\section*{The width of the Umrigar--Nightingale--Runge move at a nucleus}

Near a nucleus, the Umrigar--Nightingale--Runge move of diffusion Monte Carlo replaces part of the Gaussian step by an exponential centred on the nucleus. The width of the exponential is fixed at short and at long time steps, and the two limits are joined by assuming that their inverse squared widths add. We drop this assumption for an electron that starts at the nucleus, derive the leading term that it omits, and evaluate that term for hydrogen.

\subsection*{The process and the move}

We use atomic units. One electron moves in the field of a fixed point nucleus of charge $Z$ at the origin, so that $H=-\tfrac12\nabla^2-Z/r$. The trial function is the ground state $\psi=e^{-Zr}$, with energy $E_0=-Z^2/2$. The local energy $H\psi/\psi$ is then constant, and with $E_0$ as the reference energy every branching weight equals one. The importance-sampled Green function for a walker that starts at $\mathbf r_0$,
\begin{equation}
f(\mathbf r,t)=\frac{\psi(\mathbf r)}{\psi(\mathbf r_0)}\,
\langle\mathbf r|e^{-t(H-E_0)}|\mathbf r_0\rangle ,
\label{eq:green}
\end{equation}
is a normalized probability density and obeys the drift--diffusion equation
\begin{equation}
\frac{\partial f}{\partial t}=\frac12\nabla^2 f-\nabla\cdot(\mathbf v f),
\qquad
\mathbf v=\frac{\nabla\psi}{\psi}=-Z\,\hat{\mathbf r}.
\label{eq:fp}
\end{equation}
The drift points at the nucleus and keeps the magnitude $Z$ however small $r$ becomes. This is the cusp of $\psi$.

The move approximates $f$ at the time step $t=\tau$. Let the $z$ axis run from the nucleus through the starting point, which lies at distance $z$, and let $v_z$ be the drift component along this axis at the starting point. Here $v_z=-Z$ and there is no transverse component. A straight drift step would end at $z+v_z\tau$, which is beyond the nucleus if $z<Z\tau$. The drift is therefore stopped at the nucleus, and the drifted point is $\mathbf r_d=\max(z+v_z\tau,0)\,\hat{\mathbf z}$. The new position $\mathbf r'$ is drawn from
\begin{equation}
G(\mathbf r')=(1-q)\,\frac{e^{-|\mathbf r'-\mathbf r_d|^2/2\tau}}{(2\pi\tau)^{3/2}}
+q\,\frac{\zeta^3}{\pi}\,e^{-2\zeta r'} .
\label{eq:move}
\end{equation}
Both components are normalized. The weight $q$ is the probability that a Gaussian step of variance $\tau$ per coordinate, taken from the unstopped point $z+v_z\tau$, ends beyond the plane through the nucleus perpendicular to the axis:
\begin{equation}
q=\int_{-\infty}^{0}\frac{e^{-(y-z-v_z\tau)^2/2\tau}}{\sqrt{2\pi\tau}}\,dy
=\frac12\,\mathrm{erfc}\!\left(\frac{z+v_z\tau}{\sqrt{2\tau}}\right).
\label{eq:q}
\end{equation}
The exponent is
\begin{equation}
\zeta=\sqrt{Z^2+1/\tau}.
\label{eq:zeta}
\end{equation}

\subsection*{Where the assumption enters}

The second moment of the exponential component is
\begin{equation}
m_e=4\zeta^3\int_0^\infty r^4e^{-2\zeta r}\,dr=\frac{3}{\zeta^2}.
\label{eq:me}
\end{equation}
Two conditions are placed on it. For short steps it must approach the free-diffusion value $3\tau$, which requires $\tau\zeta^2\to1$. For long steps the exponential must approach the $1s$ density $(Z^3/\pi)e^{-2Zr}$, whose second moment is $3/Z^2$, and this requires $\zeta\to Z$.

The lengths available are the drift length $Z\tau$ and the diffusion length $\sqrt\tau$. In terms of their ratio, an exponent built from $Z$ and $\tau$ has the form
\begin{equation}
\tau\zeta^2=F(x),\qquad x=Z\sqrt\tau ,
\label{eq:F}
\end{equation}
and the two conditions read $F\to1$ as $x\to0$ and $F/x^2\to1$ as $x\to\infty$. They leave $F$ open in between. Equation~\eqref{eq:zeta} takes $F=1+x^2$, which is the statement that the inverse second moments add:
\begin{equation}
\frac1{m_e}=\frac1{3\tau}+\frac{Z^2}{3},
\qquad
m_e=\frac{3\tau}{1+x^2}=3\tau\left[1-x^2+O(x^4)\right].
\label{eq:add}
\end{equation}
This is the assumption to be examined. It says that the attraction of the nucleus first narrows the distribution at relative order $x^2=Z^2\tau$. Yet every member of the family
\begin{equation}
F=1+ax+x^2,
\qquad
\zeta^2=\frac1\tau+\frac{aZ}{\sqrt\tau}+Z^2,
\qquad a\ge0,
\label{eq:family}
\end{equation}
meets both conditions, and for $a>0$ the cross term exceeds the term $Z^2$ at small enough $\tau$. The limits cannot determine $a$. It has to be found from the dynamics of Eq.~\eqref{eq:fp}.

\subsection*{The first correction}

We take the starting point at the nucleus, $z\to0$. The density $f$ and both components of $G$ are then spherically symmetric about the origin, so their widths can be compared directly. Angular brackets denote averages over $f$, and $m(t)=\langle r^2\rangle$.

Multiply Eq.~\eqref{eq:fp} by $r^2$ and integrate by parts. Since $\tfrac12\nabla^2r^2=3$ and $\mathbf v\cdot\nabla r^2=2\,\mathbf r\cdot\mathbf v$,
\begin{equation}
\frac{dm}{dt}=3+2\langle\mathbf r\cdot\mathbf v\rangle=3-2Z\langle r\rangle,
\qquad m(0)=0 .
\label{eq:moment}
\end{equation}
The narrowing is thus governed by the mean radius. If $m$ had the form \eqref{eq:add}, namely $3t/(1+Z^2t)$, Eq.~\eqref{eq:moment} would require $\langle r\rangle=3Zt+O(t^2)$, a mean radius that grows linearly in time.

To find the actual growth, write the process \eqref{eq:fp} in its Langevin form,
\begin{equation}
\mathbf r(t)=\mathbf W(t)-Z\int_0^t\hat{\mathbf r}(s)\,ds ,
\label{eq:langevin}
\end{equation}
where $\mathbf W$ is a three-dimensional Wiener process with $\mathbf W(0)=0$ and variance $t$ per coordinate. The integrand is a unit vector, so the drift term has length at most $Zt$. By the triangle inequality, $r(t)$ differs from $|\mathbf W(t)|$ by at most $Zt$ on every path. The mean radius of free diffusion is
\begin{equation}
\overline{|\mathbf W(t)|}
=\frac{4\pi}{(2\pi t)^{3/2}}\int_0^\infty r^3e^{-r^2/2t}\,dr
=\sqrt{\frac{8t}{\pi}} ,
\label{eq:freemean}
\end{equation}
and therefore
\begin{equation}
\langle r\rangle=\sqrt{\frac{8t}{\pi}}+\delta(t),
\qquad |\delta(t)|\le Zt .
\label{eq:mean}
\end{equation}
The mean radius grows as $\sqrt t$, in conflict with the linear growth that Eq.~\eqref{eq:add} implies.

Insert Eq.~\eqref{eq:mean} into Eq.~\eqref{eq:moment} and integrate from $0$ to $\tau$. The square root contributes $-\tfrac43\sqrt{8/\pi}\,Z\tau^{3/2}$. The term in $\delta$ contributes a remainder $R$ whose magnitude is at most $2Z\int_0^\tau Zt\,dt$. Hence
\begin{equation}
m(\tau)=3\tau\,(1-cx)+R,
\qquad
c=\frac89\sqrt{\frac2\pi}=0.709,
\qquad
|R|\le Z^2\tau^2 .
\label{eq:result}
\end{equation}
The first correction to free diffusion is of relative order $Z\sqrt\tau$, one power of $x$ lower than the assumption allows. The bound on $R$ holds for every $\tau$, and relative to $3\tau$ it equals $x^2/3$.

The coefficient $c$ is set by the cusp. To see this, replace the drift in Eq.~\eqref{eq:fp} by a bounded field $\mathbf v=-Z\hat{\mathbf r}+\mathbf b+\mathbf u(\mathbf r)$, where $\mathbf b$ is a constant vector and $|\mathbf u|\le Cr$ with a constant $C$. Because the drift is bounded and $\mathbf W$ has zero mean, $\delta(t)$ and the mean vector $\langle\mathbf r\rangle$ are both $O(t)$. The new terms in $dm/dt$ are $2\,\mathbf b\cdot\langle\mathbf r\rangle$ and $2\langle\mathbf r\cdot\mathbf u\rangle$, and the second is at most $2Cm$ in magnitude. Both are $O(t)$, so they change $m(\tau)$ at order $\tau^2$ and leave the term in $\tau^{3/2}$ as it is.

\subsection*{The corrected exponent}

For the family \eqref{eq:family}, the exponential component has
\begin{equation}
m_e=\frac{3\tau}{1+ax+x^2}=3\tau\left[1-ax+O(x^2)\right].
\label{eq:mea}
\end{equation}
If this component by itself is to reproduce Eq.~\eqref{eq:result} through first order, then $a=c$.

The walker, however, is drawn from the mixture \eqref{eq:move}. As $z\to0$ the drifted point is the nucleus, and Eq.~\eqref{eq:q} becomes
\begin{equation}
q=\frac12\,\mathrm{erfc}\!\left(-\frac{x}{\sqrt2}\right)
=\frac12+\frac{x}{\sqrt{2\pi}}+O(x^3).
\label{eq:qzero}
\end{equation}
The Gaussian component has the second moment $3\tau$, whatever the value of $Z$. The second moment of the whole move is then
\begin{equation}
m_G=3\tau\left[1-q+\frac{q}{1+ax+x^2}\right]
=3\tau\left[1-\frac a2\,x+O(x^2)\right].
\label{eq:mG}
\end{equation}
With the original choice $a=0$, comparison with Eq.~\eqref{eq:result} gives
\begin{equation}
m_G-m=\frac83\sqrt{\frac2\pi}\;Z\tau^{3/2}+O(Z^2\tau^2),
\label{eq:excess}
\end{equation}
so for short steps the move spreads the walker too widely. At small $x$ the exponential carries half of the probability but has to supply all of the narrowing. Matching the whole move to Eq.~\eqref{eq:result} therefore requires $a=2c$, or
\begin{equation}
\zeta^2=\frac1\tau+\frac{16}{9}\sqrt{\frac2\pi}\,\frac{Z}{\sqrt\tau}+Z^2 .
\label{eq:newzeta}
\end{equation}
For long steps $q\to1$ and $\zeta\to Z$, so the move still tends to the $1s$ density. The last term of Eq.~\eqref{eq:newzeta} is kept for this limit and does not come from the expansion in $x$. The error left in $m_G$ is of relative order $x^2$.

\subsection*{The second moment to all orders}

The remainder $R$ can be evaluated by expanding Eq.~\eqref{eq:green} in Coulomb eigenstates. Measure lengths in units of $1/Z$ and times in units of $1/Z^2$, so that the time step is $x^2$. States with nonzero angular momentum vanish at the origin and drop out. Let $u_\kappa(r)$ be the regular $s$ solution of energy $-\kappa^2/2$, scaled so that $u_\kappa(0)=1$. Bound states have $\kappa=1/n$, and continuum states have $\kappa=ik$ with $k>0$.

The function $\chi=ru_\kappa$ obeys $r\chi''+2\chi=\kappa^2r\chi$. Its Laplace transform $L(\lambda)=\int_0^\infty\chi\,e^{-\lambda r}dr$ therefore satisfies $(\lambda^2-\kappa^2)L'=2(1-\lambda)L$, with $L\to\lambda^{-2}$ at large $\lambda$. The solution is
\begin{equation}
L(\lambda)=\frac{1}{\lambda^2-\kappa^2}
\left(\frac{\lambda-\kappa}{\lambda+\kappa}\right)^{1/\kappa}.
\label{eq:laplace}
\end{equation}
For an excited state, three derivatives at $\lambda=1$ give the integral needed for the second moment:
\begin{equation}
\int r^2e^{-r}u_\kappa\,d^3r=-4\pi L'''(1)
=-\frac{32\pi}{(1-\kappa^2)^3}\left(\frac{1-\kappa}{1+\kappa}\right)^{1/\kappa}.
\label{eq:element}
\end{equation}
Each such integral is multiplied by the density of the normalized state at the origin. For the Coulomb problem this is $1/(\pi n^3)$ for a bound state and $k\,dk/[\pi(1-e^{-2\pi/k})]$ for the continuum states in an interval $dk$. The ground state contributes the $1s$ value $3$. Restoring the units,
\begin{equation}
Z^2m=3-\sum_{n=2}^\infty w_n\,e^{-(1-n^{-2})x^2/2}
-\int_0^\infty w(k)\,e^{-(1+k^2)x^2/2}\,dk ,
\label{eq:spectral}
\end{equation}
with the weights
\begin{equation}
w_n=\frac{32}{n^3(1-n^{-2})^3}\left(\frac{n-1}{n+1}\right)^{n},
\qquad
w(k)=\frac{32\,k\,e^{-(2/k)\arctan k}}{(1-e^{-2\pi/k})(1+k^2)^3}.
\label{eq:weights}
\end{equation}
Numerical summation and quadrature reproduce $m(0)=0$ and the initial slope $3$ of Eq.~\eqref{eq:moment}. At $x=0.01$ they give $[1-m/(3\tau)]/x=0.707$, which agrees with $c=0.709$ within the margin $x/3$ that Eq.~\eqref{eq:result} allows.

\subsection*{Hydrogen at $\tau=0.2$}

For $Z=1$ and $\tau=0.2$ the expansion parameter is $x=0.447$. A walker at the nucleus takes the exponential branch with probability $q=0.673$, and Eq.~\eqref{eq:zeta} gives $\zeta=2.45$. The omitted term in $F$ is $cx=0.317$ when the exponential is matched by itself, and $2cx=0.634$ when the whole move is matched. Either is larger than the term $x^2=0.200$ that Eq.~\eqref{eq:zeta} retains.

The first correction lowers the second moment from the free value $0.600$ by $3c\tau x=0.190$, or $31.7$ per cent, to $0.410$, all moments being in square bohr. The bound on the remainder is $Z^2\tau^2=0.040$, so the true moment is at most $0.450$. This already lies below both $m_e=0.500$ and $m_G=0.533$ of the original move. Equation~\eqref{eq:spectral} gives $m=0.433$. The remainder is thus $R=0.023$, which is $12$ per cent of the first correction. The table compares the various second moments with this value.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Second moment (bohr$^2$) & Deviation from $m$ (\%) \\
\hline
All orders, Eq.~\eqref{eq:spectral} & $0.433$ & -- \\
Free diffusion, $3\tau$ & $0.600$ & $38.5$ \\
First order, $3\tau(1-cx)$ & $0.410$ & $-5.4$ \\
Exponential, $a=0$ & $0.500$ & $15.4$ \\
Exponential, $a=c$ & $0.395$ & $-8.7$ \\
Whole move, $a=0$ & $0.533$ & $23.0$ \\
Whole move, $a=2c$ & $0.416$ & $-3.8$ \\
\hline
\end{tabular}
\end{center}

The original move supplies $40$ per cent of the true narrowing $3\tau-m$. Equation~\eqref{eq:newzeta} raises the exponent to $\zeta=3.03$. This overshoots the value $\zeta=2.92$ at which $m_G$ would equal $m$, but it reduces the magnitude of the error in the second moment by a factor of $6.0$.

The second moments of the original move ($a=0$) and the corrected move ($a=2c$) are compared in the figure with the all-orders $m$ and its first-order approximation, each divided by $3\tau$ and plotted against the time step for a walker that starts at a nucleus of charge $Z=1$. At short steps the corrected move follows $m$ closely, while the original move stays near the free-diffusion value and misses most of the narrowing. As the step grows, the corrected move and the first-order result fall increasingly below $m$, and at $\tau=1$, where $x$ is no longer small, the corrected move is too narrow by an amount comparable to that by which the original move is too wide.

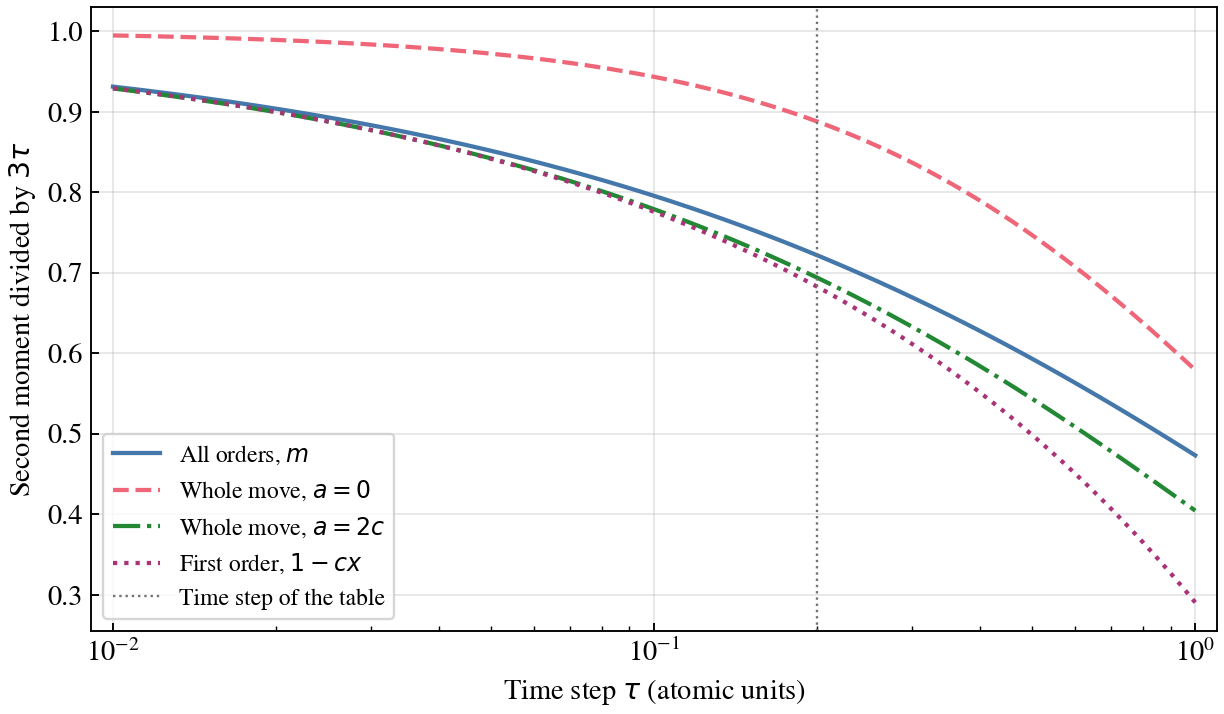

\subsection*{What the correction determines}

The matching concerns one moment at one starting point, and two other discrepancies are independent of it. First, as $x\to0$ at $z=0$, the Gaussian has the fourth moment $15\tau^2$ and the exponential has $45/(2\zeta^4)\to\tfrac{45}{2}\tau^2$. The mixture then has $\tfrac{75}{4}\tau^2$ in place of the free-diffusion value $15\tau^2$, for any $a$. Second, as $Z\to0$ at fixed $z>0$ and $\tau$, the second moment of the move about the nucleus tends to $3\tau+(1-q)z^2$, whereas free diffusion gives $3\tau+z^2$. The deficit $qz^2$ comes from centring the exponential on the nucleus, and it too is independent of $a$.

All the moments of $G$ above describe the proposed position. If the proposal is followed by a Metropolis--Hastings acceptance step for the density $\psi^2$, detailed balance makes $\psi^2$ stationary for any $\zeta$. Since the local energy of $\psi=e^{-Zr}$ is constant, the energy estimate is $-Z^2/2$ for every $a$. In this setting the assumption behind Eq.~\eqref{eq:zeta} therefore leaves the energy unbiased, and its effect appears in the spread of a single proposed step from the nucleus. For hydrogen the second moment of this step is too large by $23$ per cent at $\tau=0.2$.